Dear colleague,

Here is a worked problem on the post-exposure bake of a chemically amplified resist in which protected sites, and the product sites made from them, compete for a scarce acid. I take the sites to be dilute in an inert matrix, so that both binding terms are small, and work out how far binding moves the deprotection curve and how you can recover the constants from your timings.

THE PROBLEM

A uniformly exposed film is held at constant temperature and volume from time t = 0. It contains protected sites at number density M, with M = M₀ at the start. Each cleavage turns one protected site into one product site. There are no product sites initially, so their density is P = M₀ − M. Exposure has left acid of total density H, which is neither made nor lost during the bake. All densities are uniform, and neither the matrix nor the cleaved fragment binds acid.

The acid is free (density h), bound to a protected site (density Bs) or bound to a product site (density Bp). Each site holds at most one acid molecule, the sites act independently, and M and P count occupied as well as empty sites. Binding is taken to be at equilibrium at every instant, with association constants Ks for protected sites and Kp for product sites; both have the unit of volume. A protected site that holds an acid cleaves with the first-order rate constant kc, and the acid survives the reaction. An empty site does not cleave. By scarce acid I mean Ks H ≪ 1 and Kp H ≪ 1, and by small binding terms I mean Ks M₀ ≪ 1 and Kp M₀ ≪ 1.

The following five values are assumed parameters of a model resist, and every numerical result below belongs to that model:

  initial density of protected sites: M₀ = 0.2 nm⁻³
  total acid density: H = 0.005 nm⁻³
  association constant of protected sites: Ks = 0.2 nm³
  association constant of product sites: Kp = 0.5 nm³
  cleavage rate constant: kc = 50 s⁻¹

The bake lasts tb = 60 s, and the target is a surviving fraction M/M₀ of f* = 0.2.

1. Derive the relation between M and t, and find the condition for a single exponential decay.
2. Find the time needed to reach the target and the fraction that survives the whole bake.
3. Expand the result to first order in the binding terms and bound the remainder.
4. Find the successive halving times and show how they determine Ks, Kp and kc.
5. Bound the error made by treating the acid as scarce.

THE SOLUTION

Part 1. The integrated law

Mass action between the free acid and the empty sites gives Bs = Ks h (M − Bs) and Bp = Kp h (P − Bp). Solving for the bound densities,

  Bs = Ks h M/(1 + Ks h),   Bp = Kp h P/(1 + Kp h).   (1)

Binding and release leave M unchanged, because M counts occupied and empty sites alike. The acid balance and the rate of cleavage are therefore

  H = h + Bs + Bp,   dM/dt = −kc Bs.   (2)

Since h ≤ H, the products Ks h and Kp h cannot exceed Ks H = 0.0010 and Kp H = 0.0025. I replace both denominators in (1) by 1, and Part 5 bounds the resulting error. The acid balance then gives

  h = H/[1 + Ks M + Kp (M₀ − M)],   (3)

and the rate, −kc Ks h M, becomes

  dM/dt = −kc Ks H M/[1 + Kp M₀ + (Ks − Kp) M].   (4)

The variables separate:

  [(1 + Kp M₀)/M + (Ks − Kp)] dM = −kc Ks H dt.

Integrating from M₀ at time zero to M at time t, and changing the sign of both sides, we obtain the deprotection law

  (1 + Kp M₀) ln(M₀/M) + (Ks − Kp)(M₀ − M) = kc Ks H t.   (5)

Each term is a pure number, since an association constant times a density has the unit nm³ × nm⁻³ and kc t has the unit s⁻¹ × s. The data enter through three combinations, the two binding terms a and b and a rate constant k₀:

  a = Ks M₀ = (0.2 nm³)(0.2 nm⁻³) = 0.040,
  b = Kp M₀ = (0.5 nm³)(0.2 nm⁻³) = 0.10,
  k₀ = kc Ks H = (50 s⁻¹)(0.2 nm³)(0.005 nm⁻³) = 0.0500 s⁻¹.

With the surviving fraction f = M/M₀, its logarithmic measure y = ln(1/f) and the scaled time τ = k₀ t, the law reads

  (1 + b) y + (a − b)[1 − exp(−y)] = τ.   (6)

The left side vanishes at y = 0 and has the slope 1 + a f + b (1 − f), which is at least 1. Each τ ≥ 0 therefore has one solution y ≥ 0. The logarithmic decay rate is

  dy/dt = k₀/[1 + b + (a − b) f].   (7)

A single exponential means that this rate is constant. Because f changes during the bake, that happens if and only if a = b, that is Ks = Kp, and then

  M = M₀ exp[−k₀ t/(1 + a)].

In that case each cleavage replaces a site by another that binds equally well, so the free acid density (3) stays fixed.

Our data have Kp > Ks, so the product takes up acid as it accumulates. The free fraction h/H falls from 1/(1 + a) = 96.2 % at the start toward 1/(1 + b) = 90.9 %. The decay rate (7) falls with it, from 0.0481 s⁻¹ toward 0.0455 s⁻¹.

Part 2. Time to target and surviving fraction

At the target, y* = ln(1/f*) = 1.609, and (6) gives the time directly:

  t* = [(1 + b) y* − (b − a)(1 − f*)]/k₀
     = (1.7704 − 0.0480)/(0.0500 s⁻¹)
     = 34.45 s.

Equation (5) contains H and t through their product. The acid density that would reach the target just at the end of the bake is thus H t*/tb = 0.00287 nm⁻³.

For the whole bake at the original acid density, τ = k₀ tb = 3, and we must solve for y. Rearrange (6) as

  y = [τ + (b − a)(1 − exp(−y))]/(1 + b).

For y ≥ 0 the slope of the right side is positive and at most (b − a)/(1 + b) = 0.0545. This is below 1, so repeated substitution converges. Starting from y = τ, the first two steps give 2.7791 and 2.7784, and the limit is y = 2.7784. Hence

  f = exp(−y) = 0.0621,   M = f M₀ = 0.0124 nm⁻³.

On average each acid molecule has cleaved (M₀ − M)/H = 37.5 sites.

Part 3. Small binding terms

Dropping a and b from (6) leaves y = τ, or M = M₀ exp(−k₀ t). In this limit kc and Ks enter through their product, a second-order rate constant kc Ks = 10 nm³ s⁻¹, and Kp drops out. This zeroth-order law puts the target at y*/k₀ = 32.19 s and leaves the fraction exp(−τ) = 0.0498 after the bake.

To restore the binding terms, write (6) as

  y = τ − g(y),   g(y) = b y + (a − b)[1 − exp(−y)].   (8)

The function g vanishes at y = 0, and its slope a f + b (1 − f) is a weighted mean of a and b. So g(y)/y lies between a and b. As g is itself of first order in the binding terms, replacing its argument by τ gives the first-order solution

  y₁ = τ − b τ + (b − a)[1 − exp(−τ)].   (9)

The term −b τ is the slowing that would occur if every site bound acid like a product site. The last term corrects for the protected sites that are still present early in the bake.

For the remainder, let q be the larger of a and b. From (8) and (9), y − y₁ = g(τ) − g(y). The slope of g lies between 0 and q, and the two arguments differ by τ − y = g(y), which lies between 0 and q τ. Therefore

  0 ≤ y − y₁ ≤ q² τ.   (10)

For the whole bake, (9) gives y₁ = 2.7570 and a surviving fraction of 0.0635, against 0.0621 from the full law. The remainder y − y₁ = 0.0214 respects the bound q² τ = 0.0300.

The size of the binding correction depends on what you hold fixed. At fixed conversion, binding lengthens the time by the fraction g(y)/y, which stays between a and b; at the target it is 7.0 %. At fixed time, binding multiplies the surviving fraction by exp(τ − y) = exp[g(y)], which keeps growing as the bake proceeds. After our bake this factor is 1.25: there are 25 % more protected sites than the zeroth-order law predicts, although more than nine tenths of the acid is free throughout.

The gap between the full law (6) and the straight zeroth-order line widens steadily when the surviving fraction is plotted against time on a logarithmic scale, here for a = 0.040, b = 0.10 and k₀ = 0.0500 s⁻¹. Read horizontally at the target, the gap is a delay of 2.26 s; read vertically at the end of the bake, it is the factor 1.25. The first-order solution (9) lies just above the full law and is only 2.2 % too high when the bake ends.

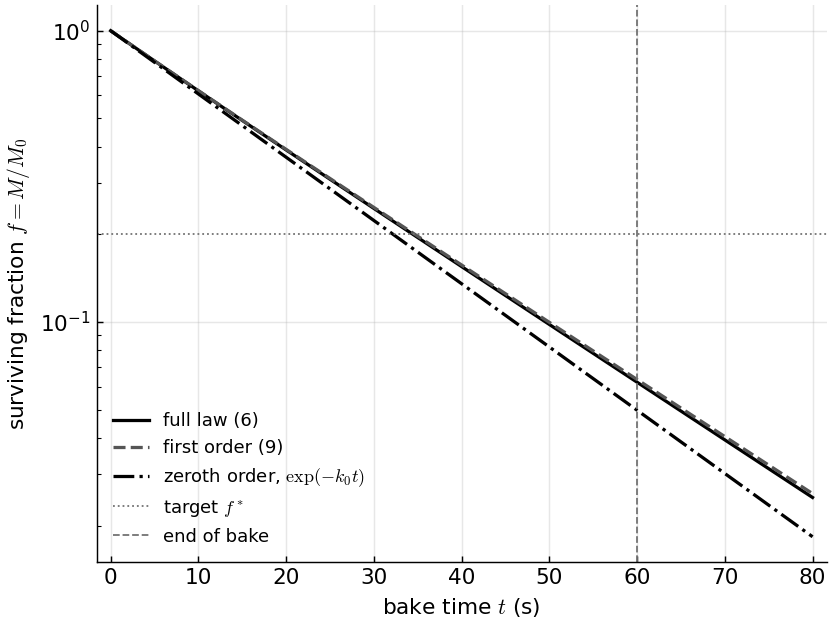

Part 4. Halving times and the constants

Dividing (6) by k₀ gives

  t = A y − C (1 − f),   A = (1 + b)/k₀,   C = (b − a)/k₀.   (11)

Here A = 22 s and C = 1.20 s. During the nth halving of M, y rises by ln 2 and f falls by 1/2ⁿ, so this halving takes the time

  Δₙ = A ln 2 − C/2ⁿ.   (12)

The first three halving times are 14.65 s, 14.95 s and 15.10 s, and they approach A ln 2 = 15.25 s. The first two determine both coefficients:

  C = 4 (Δ₂ − Δ₁),   A = (2Δ₂ − Δ₁)/ln 2.   (13)

The difference Δ₂ − Δ₁, here 0.30 s, thus has the sign of Kp − Ks. If you read the clock at t₁, when f = 1/2, and at t₂, when f = 1/4, that difference is (t₂ − t₁) − t₁. An error of at most δ in each reading shifts it by at most 3δ. To be sure of the sign in this model, you need δ below 0.10 s.

By (11), all sets of k₀, a and b with the same A and C give the same curve, so one curve cannot fix the three constants. Take a second film with half the initial site density and with the same H, Ks, Kp and kc. Marking its quantities by primes, we have A′ = (1 + b/2)/k₀ and C′ = C/2. Its first two halving times are 14.26 s and 14.41 s, and (13) turns these into A′ = 21 s. Combining the two films,

  1/k₀ = A′ − (A − A′) = 20 s,
  b = k₀ A − 1 = 0.10,
  a = b − k₀ C = 0.040.

With M₀ and H known, we recover Ks = a/M₀ = 0.20 nm³, Kp = b/M₀ = 0.50 nm³ and kc = k₀/(Ks H) = 50 s⁻¹, the values we started from.

Part 5. The error of the scarce-acid step

Keep the denominators in (1) and define α = Ks/(1 + Ks h) and β = Kp/(1 + Kp h), so that Bs = α h M and Bp = β h P. The acid balance in (2) gives

  H/Bs = 1 + (1 + β P)/(α M).   (14)

The scarce-acid law uses this expression with α = Ks and β = Kp. Since 0 ≤ h ≤ H, α lies between Ks/(1 + Ks H) and Ks, while β lies between Kp/(1 + Kp H) and Kp.

The right side of (14) falls with α and rises with β. Inserting the smallest α and the largest β shows that it is at most (1 + Ks H) times its scarce-acid value. Inserting the largest α and the smallest β shows that it is at least that value divided by (1 + Kp H). The time between two conversions is the integral of dM/(kc Bs), so it obeys the same bounds. If t is the time given by (5), and t(full) the time given by (1) and (2) for the same conversion, then

  t/(1 + Kp H) ≤ t(full) ≤ (1 + Ks H) t.   (15)

For our target, t(full) lies between 34.36 s and 34.48 s, and numerical integration of (1) and (2) gives 34.48 s. The width of this interval, 0.12 s, is less than a tenth of the delay of 2.26 s that binding adds to the zeroth-order time.

Applied to each halving, the same bounds keep the difference between the second and first halving times at or above Δ₂/(1 + Kp H) − (1 + Ks H) Δ₁ = 0.25 s. The lengthening of the halving time found in Part 4 therefore persists when the occupation of the sites is kept in full.

With best wishes